\section*{Inferring internal--external coupling in orthorhombic S$_8$}

\subsection*{Rigid and flexible molecules}

Take harmonic vibrations about a stable equilibrium at the zone centre. Use orthonormal mass-weighted coordinates: per nonlinear S$_8$ molecule, 6 external ($e$: translations and rotations) and 18 internal ($i$). Divide the dynamical matrix $D$ by $(2\pi c)^2$, so that its eigenvalues are squared wavenumbers $\nu^2$. Then
\begin{equation}
\begin{pmatrix} D_{ee} & D_{ei}\\ D_{ie} & D_{ii}\end{pmatrix}
\begin{pmatrix} u_e\\ u_i\end{pmatrix}=\nu^2\begin{pmatrix} u_e\\ u_i\end{pmatrix}.
\end{equation}
If $\nu^2$ is not an eigenvalue of $D_{ii}$, the second row gives $u_i=-(D_{ii}-\nu^2)^{-1}D_{ie}u_e$, and the first becomes
\begin{equation}
\left[D_{ee}-D_{ei}(D_{ii}-\nu^2)^{-1}D_{ie}\right]u_e=\nu^2u_e .
\label{eff}
\end{equation}
Rigid molecules have $u_i=0$, which leaves $D_{ee}$ alone. With both diagonal blocks diagonalised, a nondegenerate rigid mode $\nu_e$, distinct from every $\nu_i$, shifts to second order in the coupling by
\begin{equation}
\Delta(\nu_e^2)=-\sum_i\frac{|D_{ei}|^2}{\nu_i^2-\nu_e^2}.
\label{second}
\end{equation}
Since $D_{ee}$ is a principal submatrix of $D$, Cauchy interlacing makes the $k$th lowest rigid-molecule frequency an upper bound to the $k$th lowest flexible-molecule frequency.

\subsection*{Problem}

The values below are made for this exercise, in the form a lattice-dynamics calculation on orthorhombic S$_8$ would print them. Both runs use the same structure and force constants. Each value is rounded to the nearest 0.1~cm$^{-1}$.

\begin{itemize}
\item Rigid molecules: $\nu_R=$ 56.3~cm$^{-1}$.
\item Flexible molecules: $\nu_1=$ 52.8~cm$^{-1}$ and $\nu_2=$ 88.4~cm$^{-1}$.
\end{itemize}

Assume that one external and one internal mode couple to each other and to no others. Find the uncoupled internal wavenumber $\nu_I=\sqrt{D_{ii}}$ and the coupling $g=|D_{ei}|$, with their rounding errors.

\subsection*{Solution}

Here $D_{ee}=\nu_R^2$. The trace and determinant of the $2\times2$ matrix give
\begin{equation}
\nu_1^2+\nu_2^2=\nu_R^2+\nu_I^2,\qquad
\nu_1^2\nu_2^2=\nu_R^2\nu_I^2-g^2 .
\end{equation}
Hence
\begin{equation}
\nu_I^2=\nu_1^2+\nu_2^2-\nu_R^2,\qquad
g^2=(\nu_R^2-\nu_1^2)(\nu_2^2-\nu_R^2).
\label{inverse}
\end{equation}
The data give $\nu_I=$ 86.2~cm$^{-1}$ and $g=$ 1332~cm$^{-2}$. The sign or phase of $D_{ei}$ stays undetermined, because the frequencies depend on $g^2$.

\subsection*{Rounding errors}

Each datum is off by at most $h=$ 0.05~cm$^{-1}$, half the rounding step. Differentiating \eqref{inverse},
\begin{equation}
\delta\nu_I=\frac{\nu_1\delta\nu_1+\nu_2\delta\nu_2-\nu_R\delta\nu_R}{\nu_I},
\end{equation}
\begin{equation}
\frac{\delta g}{g}=\frac{\nu_R\delta\nu_R-\nu_1\delta\nu_1}{\nu_R^2-\nu_1^2}
+\frac{\nu_2\delta\nu_2-\nu_R\delta\nu_R}{\nu_2^2-\nu_R^2}.
\end{equation}
Since $\nu_I>\nu_R$, the net coefficient of $\delta\nu_R$ in $\delta g/g$ is positive. Choosing the worst signs gives, to first order,
\begin{equation}
|\delta\nu_I|\le\frac{h(\nu_1+\nu_2+\nu_R)}{\nu_I},\qquad
\frac{|\delta g|}{g}\le h\left(\frac{1}{\nu_R-\nu_1}+\frac{1}{\nu_2+\nu_R}\right).
\end{equation}
The bounds are 0.11~cm$^{-1}$ for $\nu_I$ and 19~cm$^{-2}$ for $g$, the latter 1.5\% of $g$. The first term dominates the relative error of $g$: a small softening $\nu_R-\nu_1$ determines the coupling poorly.

\subsection*{Inverting the second-order formula}

For two modes, \eqref{eff} gives $g^2=(\nu_R^2-\nu_1^2)(\nu_I^2-\nu_1^2)$, in agreement with \eqref{inverse}. Formula \eqref{second} puts $\nu_R$ for $\nu_1$ in the last factor and yields $g=$ 1276~cm$^{-2}$. This is too low by more than the rounding bound, so these data call for \eqref{inverse}.

The exact and second-order curves for $g$ both rise steeply from zero and separate as the softening $\nu_R-\nu_1$ grows, with the second-order values always the lower. Here $\nu_1$ varies while $\nu_R=$ 56.3~cm$^{-1}$ and $\nu_2=$ 88.4~cm$^{-1}$ are held fixed, and $\nu_I$ follows from \eqref{inverse} at each point. The vertical line marks the softening in the data, 3.5~cm$^{-1}$.

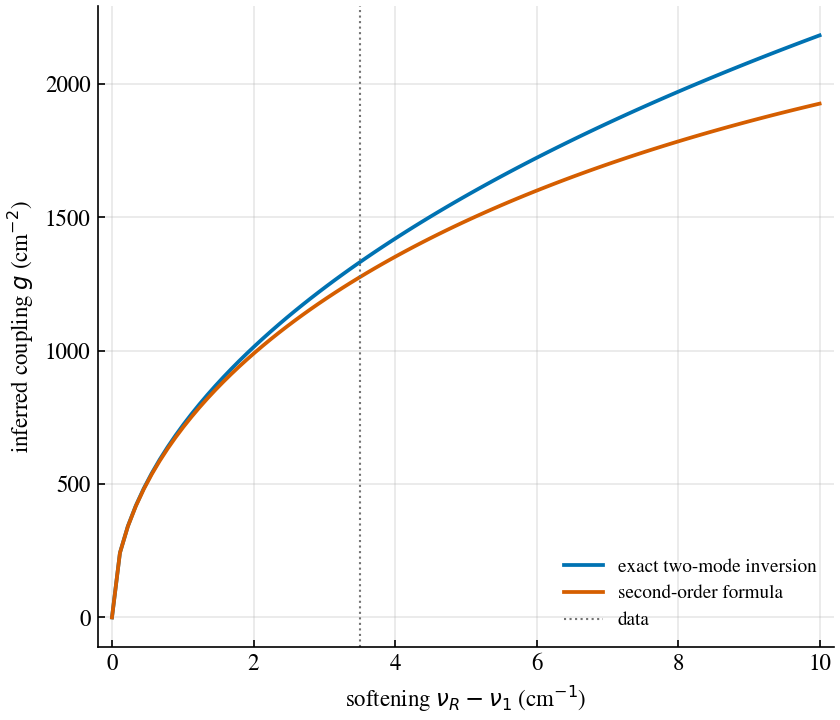

